\section*{Appendix: Matched decoupling and the inductance of the capacitor}

A radio-frequency transceiver is fed from an ideal voltage source through a bond wire of inductance $L$ and a series resistance $R_1$. A decoupling capacitor $C$, with series resistance $R_2$ and series inductance $L_c$, shunts the load. The elements are lumped, linear, magnetically uncoupled and at rest for $t<0$. The droop $v$ is the source voltage minus the load voltage, and $Z(s)$ is the ratio of the Laplace transforms of droop and load current. We choose $R_1=R_2=R=\sqrt{L/C}$ and define $\tau=RC=L/R$, $x=s\tau$ and $u=t/\tau$.

\subsection*{A wrong attempt}

The following argument is wrong. Take the branch impedances as
\begin{equation}
Z_1=R+sL=R(1+x),
\end{equation}
\begin{equation}
Z_2=R+\frac{1}{sC}=R\,\frac{1+x}{x}.
\label{eq:faulty}
\end{equation}
In parallel they give
\begin{equation}
\frac{1}{Z}=\frac{1}{R(1+x)}+\frac{x}{R(1+x)}=\frac{1}{R}
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
The supply would be resistive at all frequencies, and a load step $I$ would cause a constant droop $IR$ without ringing.

\subsection*{The symptom}

In this solution the capacitor carries the fraction $Z_1/(Z_1+Z_2)=x/(1+x)$ of the load current, so its step response is $Ie^{-t/\tau}$. Its current jumps from zero to $I$ at $t=0$. A current jump through $L_c$ requires a voltage impulse of area $L_cI$, which contradicts the finite droop $IR$.

\subsection*{The faulty line}

Equation~\eqref{eq:faulty} omits $sL_c$. With $\epsilon=L_c/L$ it must read
\begin{equation}
Z_2=R\left(1+\frac{1}{x}+\epsilon x\right).
\end{equation}

\subsection*{The mended derivation}

The parallel combination becomes
\begin{equation}
\frac{Z}{R}=\frac{(1+x)(1+x+\epsilon x^2)}{(1+x)^2+\epsilon x^2}
=1+\frac{\epsilon x^3}{(1+x)^2+\epsilon x^2},
\label{eq:right}
\end{equation}
which reduces to Eq.~\eqref{eq:wrong} for $L_c=0$. For $L_c>0$ and $s\to\infty$, both branches are inductive and $Z/s\to L_p=LL_c/(L+L_c)$, whatever the resistances. At frequency $f$, with $x=iw$ and $w=2\pi f\tau$,
\begin{equation}
\frac{|Z-R|}{R}=\frac{\epsilon w^3}{\sqrt{1+2(1-\epsilon)w^2+(1+\epsilon)^2w^4}}.
\label{eq:dev}
\end{equation}
For $0<\epsilon<1$ this deviation rises monotonically without bound, so the flat range has an upper edge.

The poles of Eq.~\eqref{eq:right} lie at $x=-a\pm ib$, where $a=1/(1+\epsilon)$ and $b=a\sqrt{\epsilon}$. Let the load current rise linearly from zero to $I$ in a time $t_r=u_r\tau$ and then stay constant. The droop is
\begin{equation}
v=\frac{IR}{u_r}\left[g(u)-g(u-u_r)\right],
\label{eq:droop}
\end{equation}
where $g$, the inverse transform of $Z/(Rx^2)$, vanishes for $u<0$ and for $u>0$ equals
\begin{equation}
g(u)=u+\epsilon a\,e^{-au}\left(\cos bu-\frac{\sin bu}{\sqrt{\epsilon}}\right).
\end{equation}
The droop starts with a jump $IL_p/t_r$, which diverges as $t_r\to0$, and settles to $IR$ through a damped oscillation.

\subsection*{Size of the error}

For $L=1$~nH and $C=1$~nF, matching gives $R=1~\Omega$ and $\tau=1$~ns. With an assumed $L_c=0.1$~nH, the model has $L_p=90.9$~pH. The deviation in Eq.~\eqref{eq:dev}, zero in the attempt, reaches 0.1 at 237~MHz. At a carrier frequency of 2.4~GHz, Eq.~\eqref{eq:right} gives $|Z|=1.59~\Omega$ instead of $1~\Omega$.

The frequency $f$ is varied in the figure, which shows $|Z|$ from Eq.~\eqref{eq:right} for the assumed $L_c=0.1$~nH and for half and twice that value, with $L=1$~nH, $C=1$~nF and $R=1~\Omega$ held fixed. Each curve follows the constant $R$ of the wrong attempt at low frequency, dips slightly below it, and then rises toward the inductive limit $2\pi fL_p$. A smaller $L_c$ moves this rise to higher frequency but does not remove it.

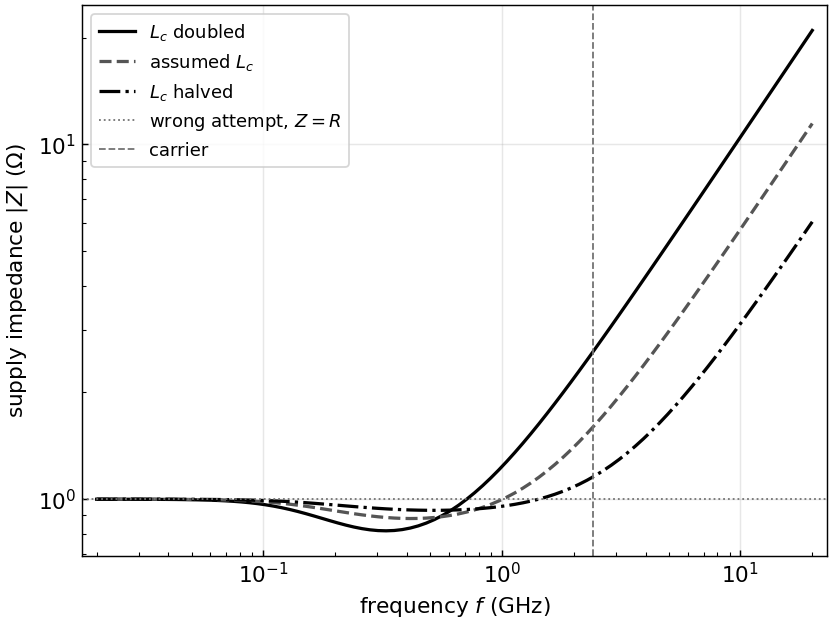

For a load current rising to 10~mA in 100~ps, the attempt predicts a droop of 10~mV at the end of the rise. Equation~\eqref{eq:droop} gives 17.5~mV just before that instant, larger by a factor of 1.75.